Appendix A. Avalanche statistics of the ABBM model

A.1 Premises

The Alessandro–Beatrice–Bertotti–Montorsi (ABBM) model describes a domain wall by a single coordinate u(t), which is its mean-field premise. The motion is overdamped and free of thermal noise:

η v = k[w(t) − u] + F(u),   v = du/dt.   (A1)

Here η > 0 is a friction coefficient, k > 0 is the stiffness of a restoring force, and w(t) is a non-decreasing position set by the drive. The pinning force F is a Brownian motion in u, frozen in time. Its increments over disjoint intervals are independent and Gaussian, with zero mean and

⟨[F(u) − F(u′)]²⟩ = 2σ|u − u′|,   (A2)

where angle brackets average over landscapes.

In steady driving, dw/dt is a constant v_d > 0. In quasistatic driving, w is raised by a step δw while the wall is at rest and is then held fixed (v_d = 0); once the wall stops, it stays at rest until the next step.

An avalanche is the motion from an initial velocity v₀ > 0 to the first zero of v. Its duration is T, and its size S is the distance covered. The exponents τ and α are defined in the limit v₀ → 0: the numbers of avalanches exceeding a small size S or a short duration T scale as S^(1−τ) and T^(1−α), corresponding to densities S^(−τ) and T^(−α).

A.2 Langevin equation for the velocity

A wall that starts forward does not reverse. If it did, it would pass some point first with v ≥ 0 and later with v < 0. Both u and F(u) would be the same at the two passages, and w would not have decreased, so (A1) would make the later velocity at least as large as the earlier one, a contradiction.

The wall therefore advances into a landscape whose increments are independent of its past. It follows that F(u(t)) is a continuous martingale whose quadratic variation grows by 2σ du = 2σv dt. By the martingale representation theorem, dF = √(2σv) dB, where B(t) is a standard Wiener process and the product is read in the Itô sense. The differential of (A1) is then

η dv = k(v_d − v) dt + √(2σv) dB.   (A3)

Define the scales and the reduced driving rate

t_m = η/k,   S_m = σ/k²,   v_m = S_m/t_m = σ/(ηk),   c = v_d/v_m.   (A4)

From here until units are restored in Section A.6, times, lengths and velocities are measured in t_m, S_m and v_m. The drift coefficient becomes kt_m/η = 1, and the coefficient under the root becomes 2σt_m/(η²v_m) = 2, so that

dv = (c − v) dt + √(2v) dB.   (A5)

The backward operator of this process is

ℒ = v ∂²/∂v² + (c − v) ∂/∂v.   (A6)

A.3 Stationary velocity and the condition for stopping

The Fokker–Planck equation of (A5) is ∂P/∂t = −∂J/∂v, with current J = (c − v)P − ∂(vP)/∂v. In a stationary state J is constant, and it vanishes because no probability crosses v = 0. Hence d ln(vP)/dv = c/v − 1, and for c > 0 normalisation gives

P(v) = v^(c−1) e^(−v)/Γ(c).   (A7)

The mean velocity is Γ(c + 1)/Γ(c) = c, so the wall keeps pace with the drive.

Let ε < v₀ < b. The probability of reaching ε before b is annihilated by ℒ and equals 1 at ε and 0 at b. By (A6) its derivative is proportional to v^(−c) e^v, so the probability is

∫[v₀, b] v^(−c) e^v dv / ∫[ε, b] v^(−c) e^v dv.   (A8)

For c ≥ 1 the denominator diverges as ε → 0, and the velocity reaches any level b before it reaches zero. The coefficients of (A5) grow at most linearly, which excludes a divergence of v in finite time, so the wall does not stop. The rest of the derivation takes 0 ≤ c < 1.

A.4 Durations

Let Q(v, t) be the probability that a wall starting with velocity v has not stopped by time t. It obeys the backward equation ∂Q/∂t = ℒQ, with Q(0, t) = 0 and Q(v, 0) = 1 for v > 0.

Put Q = f(x), with x = v/r and r = e^t − 1. Then

∂Q/∂t = −x(1 + 1/r) f′,   ℒQ = (x f″ + c f′)/r − x f′.

Equating the two leaves x f″ + (c + x) f′ = 0, so f′ ∝ x^(−c) e^(−x). The boundary and initial conditions require f(0) = 0 and f(∞) = 1. With γ the lower incomplete gamma function,

Q(v₀, T) = γ(1 − c, v₀/(e^T − 1))/Γ(1 − c).   (A9)

This tends to zero as T → ∞, so for c < 1 the wall stops with probability one.

Since γ(1 − c, x) ≈ x^(1−c)/(1 − c) at small x, Q vanishes as v₀^(1−c) when v₀ → 0. Avalanches that start from rest are therefore described by weights, obtained by dividing probabilities by v₀^(1−c) before taking the limit. The weight of durations exceeding T and its density are

N_T(T) = (e^T − 1)^(c−1)/Γ(2 − c),

−dN_T/dT = e^T (e^T − 1)^(c−2)/Γ(1 − c).   (A10)

For T ≫ 1 the density decays as e^(−(1−c)T). For T ≪ 1 it is proportional to T^(c−2), which gives

α = 2 − c.   (A11)

A.5 Sizes at finite driving rate

The size is S = ∫[0, T] v dt. By the Feynman–Kac formula, its Laplace transform G(v) = ⟨e^(−pS)⟩, for initial velocity v and p > 0, is the bounded solution of

v G″ + (c − v) G′ − p v G = 0,   G(0) = 1.   (A12)

Substituting G = e^(−λv) g gives

v g″ + [c − (1 + 2λ)v] g′ + [(λ² + λ − p)v − cλ] g = 0.

Choose

κ = √(1 + 4p),   λ = (κ − 1)/2,   a = cλ/κ.

Then λ² + λ = p, and in the variable z = κv the equation becomes Kummer's equation,

z d²g/dz² + (c − z) dg/dz − a g = 0.

Take 0 < c < 1, so that a > 0. Kummer's function M(a, c, z) grows as z^(a−c) e^z, and since κ > λ it would make G unbounded. The admissible solution is Tricomi's function Ψ(a, c, z), which decays as z^(−a) and has the small-z expansion

Ψ = Γ(1 − c)/Γ(a + 1 − c) + [Γ(c − 1)/Γ(a)] z^(1−c) + O(z).

The condition G(0) = 1 fixes

G(v₀) = [Γ(a + 1 − c)/Γ(1 − c)] e^(−λv₀) Ψ(a, c, κv₀).   (A13)

Using Γ(c − 1) = −Γ(c)/(1 − c) and (1 − c)Γ(1 − c) = Γ(2 − c), we obtain 1 − G = Φ(p) v₀^(1−c) + O(v₀), where

Φ(p) = Γ(c) Γ(a + 1 − c) κ^(1−c)/[Γ(2 − c) Γ(a)].   (A14)

Integration by parts shows that (1 − G)/p is the Laplace transform of the probability that the size exceeds S. By the continuity theorem for Laplace transforms, the weight N_S(S) of sizes exceeding S satisfies

∫[0, ∞] e^(−pS) N_S(S) dS = Φ(p)/p.   (A15)

As p → ∞, a → c/2 and κ ≈ 2√p. Write θ = (1 − c)/2. The duplication formula, applied to Γ(c) and Γ(2 − c), gives

Γ(c) Γ(1 − c/2)/[Γ(2 − c) Γ(c/2)] = 4^(−2θ) Γ(1 − θ)/Γ(1 + θ),

and therefore

Φ(p) ≈ [Γ(1 − θ)/Γ(1 + θ)] (p/4)^θ.

The transform of S^(−θ) is Γ(1 − θ) p^(θ−1). Because N_S is monotone, Karamata's Tauberian theorem converts the large-p behaviour into

N_S(S) ≈ (4S)^(−θ)/Γ(1 + θ) for S → 0.   (A16)

Thus τ = 1 + θ, that is,

τ = (3 − c)/2.   (A17)

The two weights also determine the mean velocity. As p → 0, 1/Γ(a) ≈ a ≈ cp, so (A15) gives ∫N_S dS = cΓ(c)/(1 − c). The substitution y = e^(−T) turns the integral of N_T into a beta function and gives ∫N_T dT = Γ(c)/(1 − c). The ratio of distance covered to time spent is c, in agreement with (A7).

A.6 Quasistatic limit

By (A1), a step δw applied to a wall at rest produces the reduced velocity v₀ = δw, after which c = 0. Equation (A12) becomes G″ − G′ − pG = 0, with bounded solution

G(v₀) = e^(−λv₀) = exp[v₀/2 − v₀√(p + 1/4)].   (A18)

The function exp(−v₀√p) is the Laplace transform of v₀ exp[−v₀²/(4S)]/(2√π S^(3/2)). Shifting p by 1/4 multiplies this density by e^(−S/4). Including the factor e^(v₀/2) completes a square in the exponent:

−v₀²/(4S) + v₀/2 − S/4 = −(S − v₀)²/(4S).

With units restored, the size density is

P(S) = δw S^(−3/2) exp[−(S − δw)²/(4S_m S)]/(2√(πS_m)).   (A19)

Each step starts from rest and explores a new part of the landscape, so successive avalanches are independent. There are 1/δw steps per unit advance of the drive. The number of avalanches per unit size and per unit advance, in the limit δw → 0, is therefore

ρ(S) = S^(−3/2) exp[−S/(4S_m)]/(2√(πS_m)),   S_m = σ/k².   (A20)

The exponent 3/2 is the value of (A17) at c = 0, and the cutoff scales as k^(−2) at fixed disorder. The moments are ∫Sρ dS = 1, so that avalanches account for the whole advance, and ∫S²ρ dS = 2S_m. Integration by parts gives the number of avalanches larger than S₀ per unit advance:

∫[S₀, ∞] ρ dS = (1/S_m)[e^(−s/4)/√(πs) − (1/2) erfc(√s/2)],   s = S₀/S_m.   (A21)

A.7 Illustration: polarisation jerks in a model BaTiO₃ capacitor

Consider a crystal plate of thickness h between two electrodes, with its polar axis normal to the plate. One rigid 180° wall of length ℓ spans the thickness, moves along a crystallographic a axis, and is taken to obey (A1) and (A2). A displacement u reverses the polarisation P_s under an electrode area ℓu and switches the charge Λu, where Λ = 2P_sℓ. A voltage U_x across the plate exerts the force ΛU_x on the wall.

The plate has a constant linear capacitance C_x and is connected to a source of voltage U through a series capacitor C_s. Charge balance, C_s(U − U_x) = C_xU_x + Λu, puts the force in the form k(w − u), with

k = Λ²/(C_s + C_x),   w = C_sU/Λ.

Let μ be the wall velocity per unit electric field without pinning, and let ΔE be the root-mean-square change of the pinning field F/(Λh) over a distance d. Then

η = Λh/μ,   σ = (ΛhΔE)²/(2d).

The assumed parameters are h = 0.1 mm, ℓ = 1 mm, P_s = 0.25 C/m², μ = 1 cm²/(V s), ΔE = 200 V/m over d = 1000 nm, C_s = 10 nF and C_x = 1 nF. The results are those of this model. The lattice constants of tetragonal BaTiO₃ are a_L = 3.994 Å and c_L = 4.034 Å (compiled values listed by Wikipedia).

These inputs give k = 22.7 N/m, and (A4) yields

S_m = 96.8 nm,   t_m = 22 μs,   v_m = 4.40 mm/s.

A jerk of size S_m advances the wall by 242 lattice constants a_L, reverses S_mℓh/(a_L²c_L) = 1.5 × 10¹⁴ unit cells, and switches the charge ΛS_m = 48.4 pC.

Under a steady voltage ramp, c = C_s(dU/dt)/(Λv_m). The wall ceases to stop when c reaches 1, at dU/dt = 220 V/s. At dU/dt = 50 V/s the reduced rate is c = 0.227, so the motion consists of separate jerks with τ = 1.39 and α = 1.77.

Under quasistatic driving the exponents are τ = 3/2 and α = 2. Multiplying (A21) by dw/dU = C_s/Λ gives the mean number of jerks per volt of applied voltage: 712 that switch more than 1 pC, of which 16.4 switch more than 100 pC.

The number of jerks per volt that switch more than a charge ΛS₀ follows the power law S₀^(−1/2) at small thresholds, as τ = 3/2 requires, and falls steeply beyond ΛS_m. The curves show (A21) multiplied by C_s/Λ for C_s = 5, 10 and 20 nF, with the other parameters unchanged. A larger series capacitor softens the restoring force and moves the cutoff to larger charges in proportion to (C_s + C_x)², while the number of small jerks changes little.

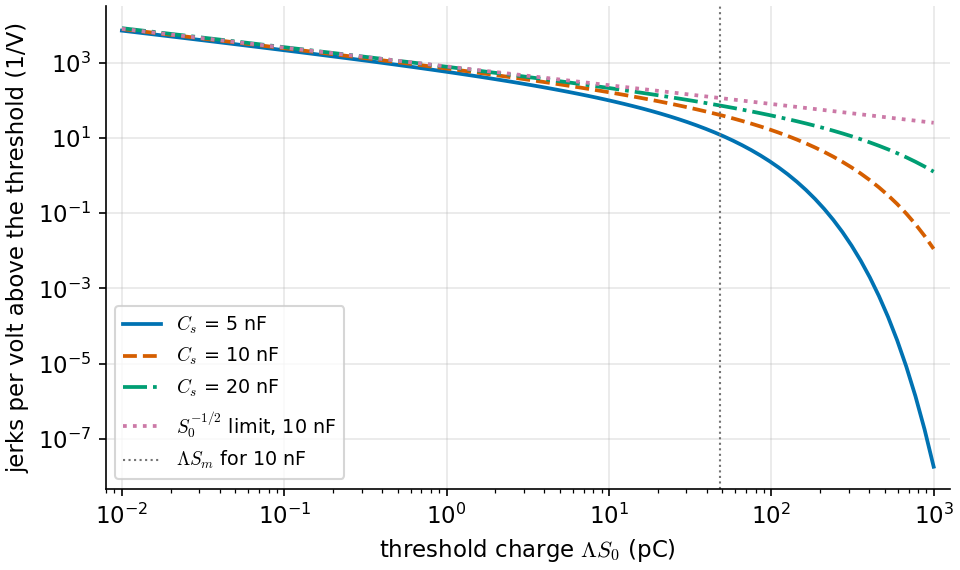

